# Donor spectra with several valleys: symmetries, selection rules and the chemical shift

**Conventions.** Spin is left out. The donor site has point group $T_d$, and the electric dipole transforms as $T_2$. Each valley has a quadratic, axially symmetric dispersion with masses $m_l$ along its axis and $m_t$ across it. Its Bloch function, taken about the donor site, is invariant under the operations of $T_d$ that keep the valley in place. Envelopes are labelled $1s$, $np_0$ (odd along the valley axis) and $np_\pm$ (a transverse pair). Binding energies $B$ are positive and are measured down from the conduction-band edge.

Three valley models are used:

- three valleys at the $X$ points, adopted for 3C-SiC, where $\mathbf k$ and $-\mathbf k$ are equivalent;
- six valleys on the $\langle100\rangle$ axes inside the zone, adopted for Si;
- four valleys at the $L$ points, adopted for Ge.

## Problem 1. Symmetries of the excited states

Find the irreducible representations contained in $1s$, $np_0$ and $np_\pm$ for each model.

**Solution.** Let $f(g)$ be the number of valleys that the operation $g$ keeps in place, and $\chi_V(g)$ the character of a polar vector. A $1s$ envelope is invariant, so $\chi_{1s}=f$. In a valley that stays in place, the three $p$ envelopes transform as a vector, which splits into an axial and a transverse part. Therefore

$$\chi_{p_\pm}(g)=f(g)\,\chi_V(g)-\chi_{p_0}(g).$$

For six or four valleys, an operation that keeps a valley also keeps the direction of its axis, so $\chi_{p_0}=f$. For three valleys an operation may reverse the axis while keeping the valley. The three $p_0$ states then transform like $x,y,z$, and $\chi_{p_0}=\chi_V$.

| Character | $E$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ | Content |
|---|---|---|---|---|---|---|
| $\chi_V$ | 3 | 0 | −1 | −1 | 1 | $T_2$ |
| 3 valleys, $1s$ | 3 | 0 | 3 | 1 | 1 | $A_1+E$ |
| 3 valleys, $np_0$ | 3 | 0 | −1 | −1 | 1 | $T_2$ |
| 3 valleys, $np_\pm$ | 6 | 0 | −2 | 0 | 0 | $T_1+T_2$ |
| 6 valleys, $1s$ and $np_0$ | 6 | 0 | 2 | 0 | 2 | $A_1+E+T_2$ |
| 6 valleys, $np_\pm$ | 12 | 0 | −4 | 0 | 0 | $2T_1+2T_2$ |
| 4 valleys, $1s$ and $np_0$ | 4 | 1 | 0 | 0 | 2 | $A_1+T_2$ |
| 4 valleys, $np_\pm$ | 8 | −1 | 0 | 0 | 0 | $E+T_1+T_2$ |

The last column follows from the multiplicity formula $n_\Gamma=\frac1{24}\sum_g\chi_\Gamma(g)\chi(g)$, whose characters are real here.

## Problem 2. Selection rules from $1s(A_1)$

Which states do dipole absorption and Raman scattering reach from $1s(A_1)$? Give the amplitudes for three valleys.

**Solution.** Since $A_1\otimes T_2=T_2$, dipole absorption reaches only $T_2$ states. The state $1s(E)$ is therefore dipole-forbidden.

Write $|i;F\rangle$ for envelope $F$ in valley $i$. The initial state is $(|x;s\rangle+|y;s\rangle+|z;s\rangle)/\sqrt3$. For light polarised along $x$, let $M_\parallel$ and $M_\perp$ be the one-valley matrix elements of the coordinate $x$ from $s$ to the real envelope $p_x$, for a valley axis parallel and perpendicular to $x$. The final states and amplitudes are

$$\begin{aligned}
np_0(T_2):&\quad |x;p_x\rangle, & &M_\parallel/\sqrt3,\\
np_\pm(T_2):&\quad (|y;p_x\rangle+|z;p_x\rangle)/\sqrt2, & &\sqrt{2/3}\,M_\perp,\\
np_\pm(T_1):&\quad (|y;p_x\rangle-|z;p_x\rangle)/\sqrt2, & &0.
\end{aligned}$$

Each $p$ level thus gives one allowed line.

For Raman scattering with a symmetric tensor, the operator contains $\mathrm{Sym}^2T_2=A_1+E+T_2$. From $A_1$ it can reach $1s(E)$. To obtain an amplitude, take a scattering operator that is diagonal in the valleys, with element $c\,\mathbf e\cdot\mathbf e'+d\,e_ie'_i$ in valley $i$, where $\mathbf e$ and $\mathbf e'$ are the real polarisations of the incident and scattered light. For the final state with valley coefficients $(-1,-1,2)/\sqrt6$,

$$\mathcal A_E=\frac{d}{3\sqrt2}\left(2e_ze'_z-e_xe'_x-e_ye'_y\right).$$

The isotropic part $c$ cancels, so this line measures a difference between valleys.

## Problem 3. From line positions to the chemical shift

A central-cell potential acts through the envelope values at the donor, with matrix elements $-U_{ij}F_i^*(0)F_j(0)$. Derive the $1s$ levels for three valleys to first order within the $1s$ manifold, and relate them to the spectral lines.

**Solution.** Every $p$ envelope vanishes at the donor, so all its central-cell matrix elements vanish. The $p$ levels keep their effective-mass energies.

In the $1s$ manifold, $T_d$ maps any valley to any other and any pair to any other pair. The central-cell matrix therefore has equal diagonal elements $-\delta$ and equal off-diagonal elements $-\Delta$. Its eigenvalues are $-\delta-2\Delta$ for $(1,1,1)$ and $-\delta+\Delta$, twice, for vectors whose components sum to zero. With the effective-mass binding $B_{1s}$,

$$B(A_1)=B_{1s}+\delta+2\Delta,\qquad B(E)=B_{1s}+\delta-\Delta.$$

For $\Delta>0$ the ground state is $A_1$, and the Raman line lies at $h\nu_R=3\Delta$. The ionisation energy $E_i=B(A_1)$ follows from either infrared line:

$$E_i=h\nu(1s\to2p_\pm)+B_{2p_\pm}=h\nu(1s\to2p_0)+B_{2p_0}.$$

The chemical shift of the ground state is

$$E_i-B_{1s}=\delta+2\Delta.$$

For two donors in the same host, $B_{2p_\pm}$ cancels: their ionisation energies differ by exactly the difference of their $2p_\pm$ line energies.

## Problem 4. Effective-mass binding energies

Find variational values of $B_{1s}$, $B_{2p_0}$ and $B_{2p_\pm}$ for a valley with $\gamma=m_t/m_l$ and an isotropic relative permittivity $\varepsilon$.

**Solution.** Use the length $a^*=a_0\,\varepsilon m_e/m_t$ and the energy $R^*=(E_h/2)\,m_t/(m_e\varepsilon^2)$, where $a_0$ is the Bohr radius and $E_h$ the Hartree energy. With $z$ along the valley axis,

$$H=-\partial_x^2-\partial_y^2-\gamma\,\partial_z^2-\frac2r .$$

Take the trial envelopes $e^{-s}$, $z\,e^{-s}$ and $(x\pm iy)e^{-s}$, with $s^2=(x^2+y^2)/a^2+z^2/b^2$ and $\beta=b/a<1$. In the scaled coordinates $x/a,\,y/a,\,z/b$, the mean of $-\nabla^2$ is 1 for each envelope. The share of the axial derivative is $1/3$, $3/5$ and $1/5$ respectively. The mean of $1/s$ is $1/n$, with $n=1$ for $1s$ and $n=2$ for $2p$. Hence

$$E=\frac{T}{a^2}-\frac{2A}{na},$$

$$T_{1s}=\frac{2+\gamma/\beta^2}{3},\quad T_{2p_0}=\frac{2+3\gamma/\beta^2}{5},\quad T_{2p_\pm}=\frac{4+\gamma/\beta^2}{5}.$$

The factors $A$ are angular averages of $[1-(1-\beta^2)u^2]^{-1/2}$, where $u$ is the cosine of the scaled polar angle. The weights on $0<u<1$ are $1$, $3u^2$ and $\frac32(1-u^2)$:

$$A_{1s}=\frac{\arcsin\sqrt{1-\beta^2}}{\sqrt{1-\beta^2}},\qquad J=\frac{A_{1s}-\beta}{2(1-\beta^2)},$$

$$A_{2p_0}=3J,\qquad A_{2p_\pm}=\tfrac32(A_{1s}-J).$$

Minimising over $a$ gives $1/a=A/(nT)$ and

$$B=R^*\max_\beta\frac{A^2}{n^2T}.$$

Each trial envelope belongs to the symmetry class in which its level is the lowest. By the variational theorem, each $B$ found here is a lower bound to the binding energy of the effective-mass model.

## Problem 5. A nitrogen donor in 3C-SiC

Model N in 3C-SiC as a donor with the three-valley scheme above. Assume $m_t=0.25\,m_e$, $m_l=0.65\,m_e$ and $\varepsilon=10$. An exercise spectrum, with made-up readings, has infrared lines from $1s(A_1)$ at 39.5 meV ($2p_0$) and 44 meV ($2p_\pm$), and a Raman line to $1s(E)$ at 8 meV. Find the ionisation energy and the chemical shift.

**Solution.** The energy unit is $R^*=34.0$ meV, and $\gamma=0.385$. Problem 4 gives

| Level | Optimal $\beta$ | $B$ (meV) |
|---|---|---|
| $1s$ | 0.713 | 45.5 |
| $2p_0$ | 0.737 | 14.5 |
| $2p_\pm$ | 0.741 | 10.0 |

**Check of the assignment.** The infrared lines are 4.50 meV apart, while the model gives $B_{2p_0}-B_{2p_\pm}=4.45$ meV. This comparison does not involve the central cell, because neither $p$ level is shifted.

**Ionisation energy.** From the $2p_\pm$ line,

$$E_i=44+10.0=54.0\ \text{meV}.$$

The $2p_0$ line gives 54.0 meV. Since $B_{2p_\pm}$ is a lower bound, the first value is a lower bound to $E_i$ for these readings and parameters.

The longitudinal mass $m_l$ is varied in the plot, which shows the two values of $E_i$ and the variational $B_{1s}$, with $m_t=0.25\,m_e$, $\varepsilon=10$ and the infrared readings held fixed. The two values of $E_i$ cross close to the assumed $m_l=0.65\,m_e$ and separate on either side. The distance from $E_i$ down to $B_{1s}$ is the chemical shift, which shrinks as $m_l$ grows if $E_i$ is taken from the $2p_\pm$ line.

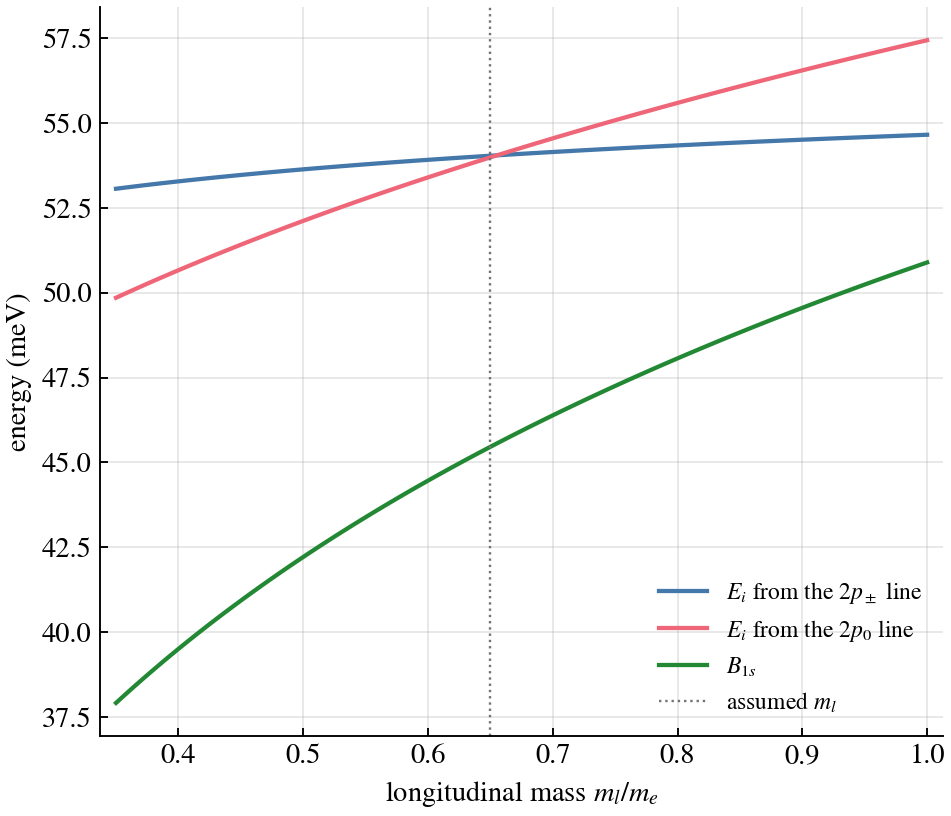

**Chemical shift.** Relative to the variational $1s$ level,

$$E_i-B_{1s}=8.58\ \text{meV}.$$

The Raman line resolves this into its two parts:

$$\Delta=\frac{h\nu_R}{3}=2.67\ \text{meV},\qquad \delta=E_i-B_{1s}-2\Delta=3.24\ \text{meV}.$$

The $1s(E)$ level is bound by $E_i-h\nu_R=46.0$ meV.

**A further line.** Because $E\otimes T_2=T_1+T_2$, symmetry allows dipole transitions from an occupied $1s(E)$ level to both parts of $2p_\pm$. They lie at $h\nu(1s\to2p_\pm)-h\nu_R=36.0$ meV. The difference between the $2p_\pm$ line energies from $1s(A_1)$ and from $1s(E)$ is the splitting $3\Delta$.